CONVERGENCE RATE OF THE POWER METHOD AND THE OPTIMAL SHIFT

The power method multiplies a vector repeatedly by a Hermitian matrix and normalises the product. Under the premises below, each step multiplies the tangent of the angle to the dominant eigenvector by at most r, the second largest eigenvalue modulus divided by the largest. The error of the Rayleigh quotient obeys a bound that falls by r² per step. Subtracting a constant from a Hamiltonian changes r without changing the eigenvectors, and one value of that constant minimises r for the lowest state.

1. Premises and conventions

P1. Vectors have n ≥ 2 complex components, with inner product ⟨x, y⟩ = x†y and norm ‖x‖ = √⟨x, x⟩. The matrix A is Hermitian, so by the spectral theorem it has real eigenvalues λᵢ and an orthonormal basis of eigenvectors vᵢ. The unit matrix is I. Arithmetic is taken to be free of rounding.

P2. The eigenvalues are numbered by decreasing modulus, and the first is strictly dominant:

|λ₁| > |λ₂| ≥ … ≥ |λₙ|.

The convergence ratio r = |λ₂/λ₁| therefore satisfies 0 ≤ r < 1.

P3. The starting vector x₀ = Σᵢ cᵢvᵢ has unit norm, and c₁ = ⟨v₁, x₀⟩ ≠ 0.

The power method is the recursion

xₖ₊₁ = Axₖ/‖Axₖ‖,  k = 0, 1, 2, …  (1)

Its progress is measured by an angle φₖ between 0 and π/2 and by the Rayleigh quotient ρₖ:

cos φₖ = |⟨v₁, xₖ⟩|,  ρₖ = ⟨xₖ, Axₖ⟩.  (2)

Neither changes when xₖ is multiplied by a phase factor. The smallest and largest of the distances |λᵢ − λ₁| with i ≥ 2 are written d and D. A primed sum Σ′ runs over the indices from 2 to n, and a zeroth power equals 1.

2. Statements

Theorem 1 (angle). Under P1 to P3, recursion (1) is defined for every k, and

tan φₖ ≤ rᵏ tan φ₀.  (3)

Equality holds when x₀ lies in the plane of v₁ and v₂, so no ratio smaller than r serves for all starting vectors.

Theorem 2 (Rayleigh quotient). Under the same premises,

d sin²φₖ ≤ |ρₖ − λ₁| ≤ D sin²φₖ ≤ D r²ᵏ tan²φ₀.  (4)

If in addition c₂ ≠ 0 and λ₂ ≠ 0, then (tan φₖ)/rᵏ and |ρₖ − λ₁|/r²ᵏ tend to finite positive limits as k → ∞.

Theorem 3 (optimal shift). Let H be Hermitian, with orthonormal eigenvectors uⱼ and eigenvalues numbered by increasing value, E₁ < E₂ ≤ … ≤ Eₙ. Define the gap, the spectral width and their ratio by

g = E₂ − E₁,  W = Eₙ − E₁,  γ = g/W,  (5)

so that 0 < γ ≤ 1. Apply (1) to A = H − sI, with a real shift s that is the same in every step and a unit starting vector with ⟨u₁, x₀⟩ ≠ 0. Let φₖ be the angle between xₖ and u₁.

(a) For E₁ − s to be the strictly dominant eigenvalue of A it is necessary and sufficient that

s > s_c = (E₁ + Eₙ)/2.  (6)

If s ≤ s_c and ⟨uₙ, x₀⟩ ≠ 0, the angle φₖ does not tend to zero.

(b) For s > s_c the convergence ratio is

r(s) = max(|E₂ − s|, |Eₙ − s|)/(s − E₁).  (7)

It has a single minimum, whose position and value are

s⋆ = (E₂ + Eₙ)/2,
r⋆ = (Eₙ − E₂)/(Eₙ + E₂ − 2E₁) = (1 − γ)/(1 + γ).  (8)

The shift s⋆ is optimal in the sense that it minimises the ratio guaranteed for all admissible starting vectors.

(c) For s > s_c the energy error Δₖ = ⟨xₖ, Hxₖ⟩ − E₁ obeys

0 ≤ g sin²φₖ ≤ Δₖ ≤ W sin²φₖ ≤ W r(s)²ᵏ tan²φ₀.  (9)

Corollary (number of steps). In the setting of Theorem 3 let s > s_c and E₂ < Eₙ, and choose a tolerance ε with 0 < ε < W tan²φ₀. Then Δₖ < ε for every k ≥ K(s), where

K(s) = ⌊Λ/(2 ln(1/r(s)))⌋ + 1,  Λ = ln(W tan²φ₀/ε),  (10)

and ⌊ ⌋ denotes the integer part. At the optimal shift, K(s⋆) ≤ Λ/(4γ) + 1.

3. Proof of Theorem 1

Step 1: the iterates in the eigenbasis. P2 gives |λ₁| > |λ₂| ≥ 0, so λ₁ ≠ 0. With c₁ ≠ 0 from P3, we may define the ratios qᵢ = λᵢ/λ₁ and the weights wᵢ = |cᵢ/c₁|². Applying Avᵢ = λᵢvᵢ to the expansion of x₀ a total of k times gives

Aᵏx₀ = Σᵢ cᵢλᵢᵏvᵢ = c₁λ₁ᵏ [v₁ + Σ′ (cᵢ/c₁) qᵢᵏ vᵢ].  (11)

The component along v₁ is nonzero, so Aᵏx₀ ≠ 0 for every k. Each normalisation in (1) divides by a positive number, and such a factor cancels in the next normalisation. By induction the recursion is defined and xₖ = Aᵏx₀/‖Aᵏx₀‖.

Step 2: the angle. The vᵢ are orthonormal and the qᵢ are real, so (11) has the squared norm

‖Aᵏx₀‖² = |c₁|² λ₁²ᵏ (1 + Sₖ),  with Sₖ = Σ′ wᵢ qᵢ²ᵏ.

Dividing the squared modulus of each component of (11) by this norm gives

|⟨v₁, xₖ⟩|² = 1/(1 + Sₖ),
|⟨vᵢ, xₖ⟩|² = wᵢ qᵢ²ᵏ/(1 + Sₖ) for i ≥ 2.  (12)

By (2) the first line is cos²φₖ. Hence sin²φₖ = Sₖ/(1 + Sₖ), and the quotient of the two is

tan²φₖ = Sₖ = Σ′ wᵢ qᵢ²ᵏ.  (13)

Step 3: the contraction. By P2, qᵢ² ≤ r² for every i ≥ 2. All terms of (13) are nonnegative, so the inequality can be applied term by term:

Sₖ₊₁ = Σ′ qᵢ² wᵢ qᵢ²ᵏ ≤ r² Σ′ wᵢ qᵢ²ᵏ = r² Sₖ.

Taking square roots gives tan φₖ₊₁ ≤ r tan φₖ, and k applications of this inequality give (3). If x₀ lies in the plane of v₁ and v₂, the sum (13) reduces to the single term w₂r²ᵏ, with w₂ = tan²φ₀. Then (3) is an equality, which completes the proof. ∎

Step 4: the distance between vectors. By (11), the component of xₖ along v₁ has the phase factor ηₖ = (c₁/|c₁|)(λ₁/|λ₁|)ᵏ. Both xₖ and ηₖv₁ are unit vectors, and their inner product is cos φₖ, so

‖xₖ − ηₖv₁‖² = 2 − 2 cos φₖ = 4 sin²(φₖ/2).

Since 2 sin(φ/2) ≤ φ ≤ tan φ for 0 ≤ φ < π/2, the right side of (3) also bounds this distance. For negative λ₁ the factor ηₖ changes sign in every step, and it is the sequence (−1)ᵏxₖ that converges to an eigenvector.

4. Proof of Theorem 2

Step 5: the error as a weighted sum. In the eigenbasis the Rayleigh quotient is ρₖ = Σᵢ λᵢ|⟨vᵢ, xₖ⟩|². The squared components add up to 1, so λ₁ = Σᵢ λ₁|⟨vᵢ, xₖ⟩|². Subtraction removes the term i = 1, and insertion of (12) gives

ρₖ − λ₁ = Σ′ (λᵢ − λ₁) wᵢ qᵢ²ᵏ/(1 + Sₖ).  (14)

Step 6: the terms have a common sign. Write λᵢ − λ₁ = −λ₁(1 − qᵢ). For i ≥ 2 we have 1 − qᵢ ≥ 1 − r > 0, so every difference is nonzero and has the sign of −λ₁. Thus d > 0, and the terms of (14) cannot cancel:

|ρₖ − λ₁| = Σ′ |λᵢ − λ₁| wᵢ qᵢ²ᵏ/(1 + Sₖ).

Each factor |λᵢ − λ₁| lies between d and D. The remaining factors add up to Sₖ/(1 + Sₖ) = sin²φₖ. This proves the first two inequalities of (4). The third follows from sin²φₖ ≤ tan²φₖ and the square of (3).

Step 7: the asymptotic rate. Let r_eff be the largest |qᵢ| among the indices i ≥ 2 with cᵢ ≠ 0. If there is no such index, or if r_eff = 0, then Sₖ = 0 for k ≥ 1 and one step yields the eigenvector. Otherwise let J be the set of those indices for which |qᵢ| = r_eff. Divide (13) and the sum in Step 6 by r_eff²ᵏ. Each term outside J either vanishes or contains the k-th power of a number below 1, and 1 + Sₖ tends to 1 by (3). Therefore

tan²φₖ/r_eff²ᵏ → Σ_J wᵢ,
|ρₖ − λ₁|/r_eff²ᵏ → Σ_J |λᵢ − λ₁| wᵢ,  (15)

where Σ_J runs over J. Both limits are finite and positive. If c₂ ≠ 0 and λ₂ ≠ 0, then r_eff = r > 0, which proves the last assertion of the theorem. ∎

A starting vector with no component along any eigenvector of modulus |λ₂| converges, by (15), with the smaller ratio r_eff.

5. Proof of Theorem 3 and the corollary

Step 8: the condition for dominance. Since (H − sI)uⱼ = (Eⱼ − s)uⱼ, the matrix A has the eigenvectors of H and the eigenvalues Eⱼ − s. Their moduli are compared through the difference of squares

(E₁ − s)² − (Eⱼ − s)² = (Eⱼ − E₁)(2s − E₁ − Eⱼ).  (16)

For j ≥ 2 the first factor on the right is positive. The inequality |E₁ − s| > |Eⱼ − s| is therefore equivalent to s > (E₁ + Eⱼ)/2. The most restrictive of these conditions is the one with j = n, which is (6). When it holds, s exceeds E₁, and P2 and P3 are satisfied with v₁ = u₁ and λ₁ = E₁ − s < 0.

Step 9: shifts that violate the condition. Let s ≤ s_c, write aⱼ = ⟨uⱼ, x₀⟩, and suppose aₙ ≠ 0. Then Eₙ − s > 0, so Aᵏx₀ ≠ 0, and (16) gives |Eₙ − s| ≥ |E₁ − s|. Keeping the terms j = 1 and j = n of the squared norm of Aᵏx₀ and dropping the others yields

cos²φₖ ≤ |a₁|²(E₁ − s)²ᵏ/[|a₁|²(E₁ − s)²ᵏ + |aₙ|²(Eₙ − s)²ᵏ] ≤ |a₁|²/(|a₁|² + |aₙ|²).

The last expression is below 1 and independent of k, so φₖ stays away from zero. This completes part (a).

Step 10: the ratio as a function of the shift. The eigenvalues E₂, …, Eₙ lie in an interval with midpoint s⋆ = (E₂ + Eₙ)/2 and half-width h = (Eₙ − E₂)/2. By the triangle inequality,

|Eⱼ − s| ≤ |Eⱼ − s⋆| + |s⋆ − s| ≤ h + |s − s⋆| for j ≥ 2.

Equality is reached at the end of the interval farther from s, which is Eₙ for s ≤ s⋆ and E₂ for s ≥ s⋆. Both ends are eigenvalues, so the second largest modulus is |λ₂| = h + |s − s⋆|. Division by |λ₁| = s − E₁ gives

r(s) = (h + |s − s⋆|)/(s − E₁),  (17)

which is the same as (7).

Step 11: the minimum. The midpoint lies in the admissible range, because s⋆ − s_c = (E₂ − E₁)/2 = g/2 > 0. On its two sides (17) and its derivative read

r = (Eₙ − s)/(s − E₁),  dr/ds = −W/(s − E₁)²  for s_c < s < s⋆,
r = (s − E₂)/(s − E₁),  dr/ds = g/(s − E₁)²  for s > s⋆.  (18)

The function is continuous, falls strictly up to s⋆ and rises strictly beyond it. Its single minimum is therefore at s⋆, where

r⋆ = h/(s⋆ − E₁) = (Eₙ − E₂)/(Eₙ + E₂ − 2E₁).

By (5) the numerator is W − g and the denominator is W + g. Dividing both by W gives the last form in (8). For each admissible shift Theorem 1 supplies a starting vector that converges with the ratio r(s), so no other shift guarantees a ratio as small as r⋆. This proves part (b). If E₂ = Eₙ, then r⋆ = 0 and one step yields u₁ up to a phase factor.

Step 12: the energy. For a unit vector, ρₖ = ⟨xₖ, Hxₖ⟩ − s. With λ₁ = E₁ − s the shift cancels in the difference, and ρₖ − λ₁ = Δₖ. It also cancels in the differences of eigenvalues, which become Eⱼ − E₁ and lie between g and W. Hence Δₖ ≥ 0 by (14), d = g and D = W, and (4) turns into (9). This proves part (c). ∎

Step 13: the number of steps. For E₂ < Eₙ we have h > 0, so 0 < r(s) < 1. By (9), Δₖ < ε is assured when W r(s)²ᵏ tan²φ₀ < ε. Taking logarithms turns this condition into 2k ln(1/r(s)) > Λ, and the smallest integer that satisfies it is K(s) of (10). At the optimal shift,

ln(1/r⋆) = ln[(1 + γ)/(1 − γ)].

The right side vanishes at γ = 0 and has the derivative 2/(1 − γ²) ≥ 2, so it is at least 2γ. Insertion into (10) gives K(s⋆) ≤ Λ/(4γ) + 1. ∎

6. Consequences

Cost. A step needs one product Hxₖ, which also supplies the energy ⟨xₖ, Hxₖ⟩, and a number of further operations proportional to n. If H has at most z nonzero elements per row, the product takes of order zn operations. By the corollary, the tolerance is then reached at the optimal shift in at most of order zn(1 + ΛW/g) operations.

A misplaced shift. Put L = s⋆ − E₁ = (W + g)/2. For a displacement δ > 0, (17) gives

r(s⋆ + δ) = (h + δ)/(L + δ),
r(s⋆ − δ) = (h + δ)/(L − δ),  (19)

where the second line requires δ < g/2. The numerators agree and the second denominator is smaller, so a shift that is too low gives a larger ratio than one too high by the same amount. A shift too low by g/2 or more violates (6). A shift that is too high satisfies (6) for every δ, although its ratio tends to 1 as δ → ∞.

The shift s = Eₙ. For 0 < γ < 1 this choice lies above s⋆, and (18) gives r(Eₙ) = (W − g)/W = 1 − γ. The logarithmic rates that enter (10) then have the quotient

ln(1/r⋆)/ln(1/r(Eₙ)) = 1 + ln(1 + γ)/[−ln(1 − γ)].

Because 0 < ln(1 + γ) < γ < −ln(1 − γ), the quotient lies between 1 and 2. It tends to 2 as γ → 0, since both logarithms are γ to first order. In that limit the optimal shift halves the guaranteed number of steps relative to s = Eₙ.

7. Numerical illustration: the Hückel matrix of butadiene

The model has one orthonormal π orbital on each of four carbon sites in a chain. Every site has the energy α, and all three bonds have the same coupling β = −b. We assume the model parameter b = 2.5 eV, and all numbers below are results of this model. The Hamiltonian is H = αI − bT, where T has the rows

(0, 1, 0, 0), (1, 0, 1, 0), (0, 1, 0, 1), (0, 0, 1, 0).

The identity sin((m − 1)θ) + sin((m + 1)θ) = 2 cos θ sin(mθ) shows that the vector with components sin(mθ), m = 1, …, 4, is an eigenvector of T when sin 5θ = 0 and sin θ ≠ 0. The normalised eigenvectors and the energies are thus

uⱼ(m) = √(2/5) sin(mjπ/5),  Eⱼ = α − 2b cos(jπ/5),  j = 1, …, 4.  (20)

Write τ = (1 + √5)/2 = 2 cos(π/5). Then 2 cos(2π/5) = 1/τ, τ − 1/τ = 1 and τ + 1/τ = √5. The four energies are α − τb, α − b/τ, α + b/τ and α + τb, and the three upper ones lie b, √5 b and 2τb above E₁. Hence g = b, W = 2τb = 8.09 eV and γ = 0.309. Equations (6) and (8) give

s_c = α,  s⋆ = α + b/2 = α + 1.25 eV,
r⋆ = √5/(2 + √5) = 5 − 2√5 = 0.5279.

Start from the orbital on the first site, x₀ = (1, 0, 0, 0). By (20) its components are √(2/5) sin(jπ/5). Numbering weights and ratios by the energy index j, we find w₂ = w₃ = τ² and w₄ = 1, so tan φ₀ = √(1 + 2τ²) = 2.50. With the shift written as s = α + σb, the energy α drops out of the ratios:

q₂ = (σ + 1/τ)/(σ + τ),  q₃ = (σ − 1/τ)/(σ + τ),  q₄ = (σ − τ)/(σ + τ).

Equations (13) and (14) become

tan²φₖ = τ²q₂²ᵏ + τ²q₃²ᵏ + q₄²ᵏ,
Δₖ = b (τ²q₂²ᵏ + √5 τ²q₃²ᵏ + 2τq₄²ᵏ)/(1 + tan²φₖ).  (21)

At the optimal shift σ = 1/2, the ratios are q₂ = r⋆, q₄ = −r⋆ and q₃ = −p, with p = 9 − 4√5 = 0.0557. Using τ² + 1 = τ + 2 = √5 τ, we obtain

tan²φₖ = √5 τ r⋆²ᵏ + τ²p²ᵏ,
Δₖ = √5 τ²b (r⋆²ᵏ + p²ᵏ)/(1 + tan²φₖ).  (22)

Here A = −(b/2)(I + 2T), so the first iterates are proportional to (1, 2, 0, 0) and (5, 4, 4, 0). The table sets the values (22) beside the bounds (3) and (9).

k | tan φₖ | r⋆ᵏ tan φ₀ | Δₖ (eV) | W r⋆²ᵏ tan²φ₀ (eV)
0 | 2.50 | 2.50 | 4.05 | 50.5
1 | 1.01 | 1.32 | 2.05 | 14.1
2 | 0.530 | 0.696 | 0.887 | 3.92
4 | 0.148 | 0.194 | 0.0863 | 0.304
8 | 0.0115 | 0.0151 | 5.32 × 10⁻⁴ | 0.00183
12 | 8.90 × 10⁻⁴ | 0.00117 | 3.21 × 10⁻⁶ | 1.11 × 10⁻⁵

The quotient Δ₁₂/Δ₁₁ = 0.2786 agrees with r⋆² = 0.2786, as (15) requires in the limit. For the tolerance ε = 1 × 10⁻⁶ eV, (10) gives Λ = 17.7 and K(s⋆) = 14. The error Δ₁₂ still exceeds ε, while Δ₁₃ = 8.93 × 10⁻⁷ eV is below it, one step before the guaranteed count.

The next table gives the ratio (17), the count (10) and the error (21) after 12 steps for five shifts. The row σ = τ is the shift s = E₄.

σ | r(s) | K(s) | Δ₁₂ (eV)
1/4 | 0.732 | 29 | 0.00458
1/2 | 0.528 | 14 | 3.21 × 10⁻⁶
3/4 | 0.578 | 17 | 1.25 × 10⁻⁵
τ | 0.691 | 24 | 9.18 × 10⁻⁴
3 | 0.783 | 37 | 0.0186

The row σ = 1/2 has the smallest entry in each of the three result columns. The shifts σ = 1/4 and σ = 3/4 are equally far from the optimum, and the lower one has the larger ratio, in accordance with (19).

The crossing of |q₂| and |q₄| at σ = 1/2 fixes the optimal shift in the figure, which shows the moduli of the three ratios for butadiene against σ. They depend on neither α nor b, and their upper envelope is r(s). It falls steeply along |q₄| from 1 at the threshold σ = 0 to r⋆ = 0.5279 and then rises more slowly along |q₂|, while |q₃| stays below it.

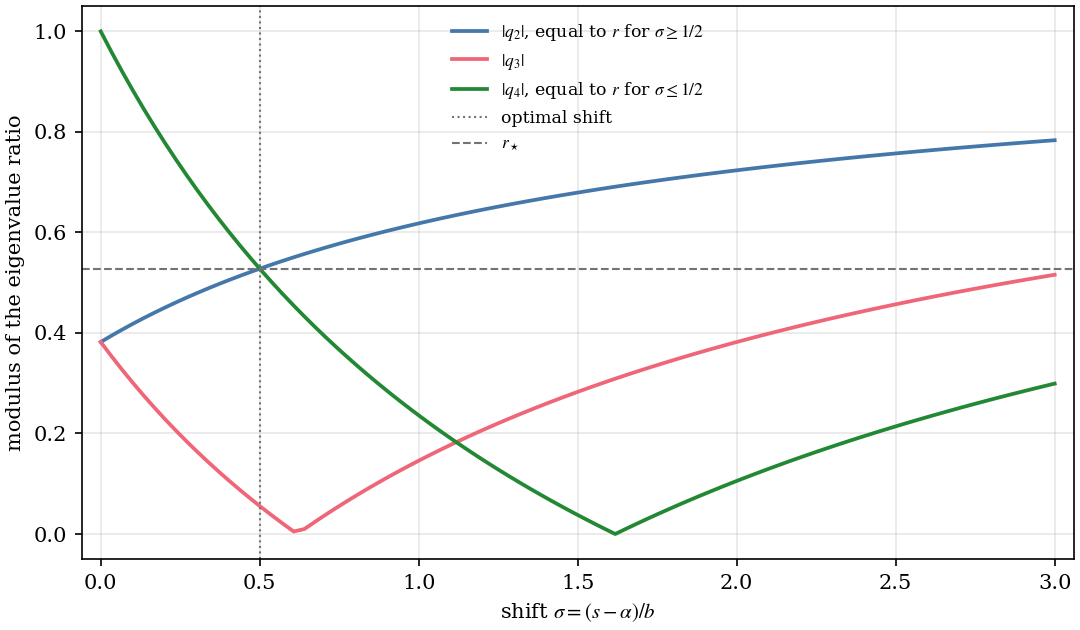

The derivation of (13) and (14) used no more than λ₁ ≠ 0 and c₁ ≠ 0, so (21) also holds at the threshold σ = 0. There q₄ = −1 and q₂ = −q₃ = 1/τ², which gives tan²φₖ = 1 + 2τ^(2−4k) and Δₖ = τb. The angle tends to π/4, and the energy stays at α, which is 4.05 eV above E₁. An energy that no longer changes from step to step is therefore not sufficient to establish convergence.

The uniform start x₀ = (1, 1, 1, 1)/2 is even under reversal of the chain, whereas u₂ and u₄ are odd, so it contains u₁ and u₃ alone. At s⋆ it converges with r_eff = p = 0.0557, and with s = E₃ it reaches u₁ in one step. A particular start can thus converge faster with another shift, while s⋆ = α + b/2 gives the smallest ratio that holds for every admissible start, r⋆ = 0.5279.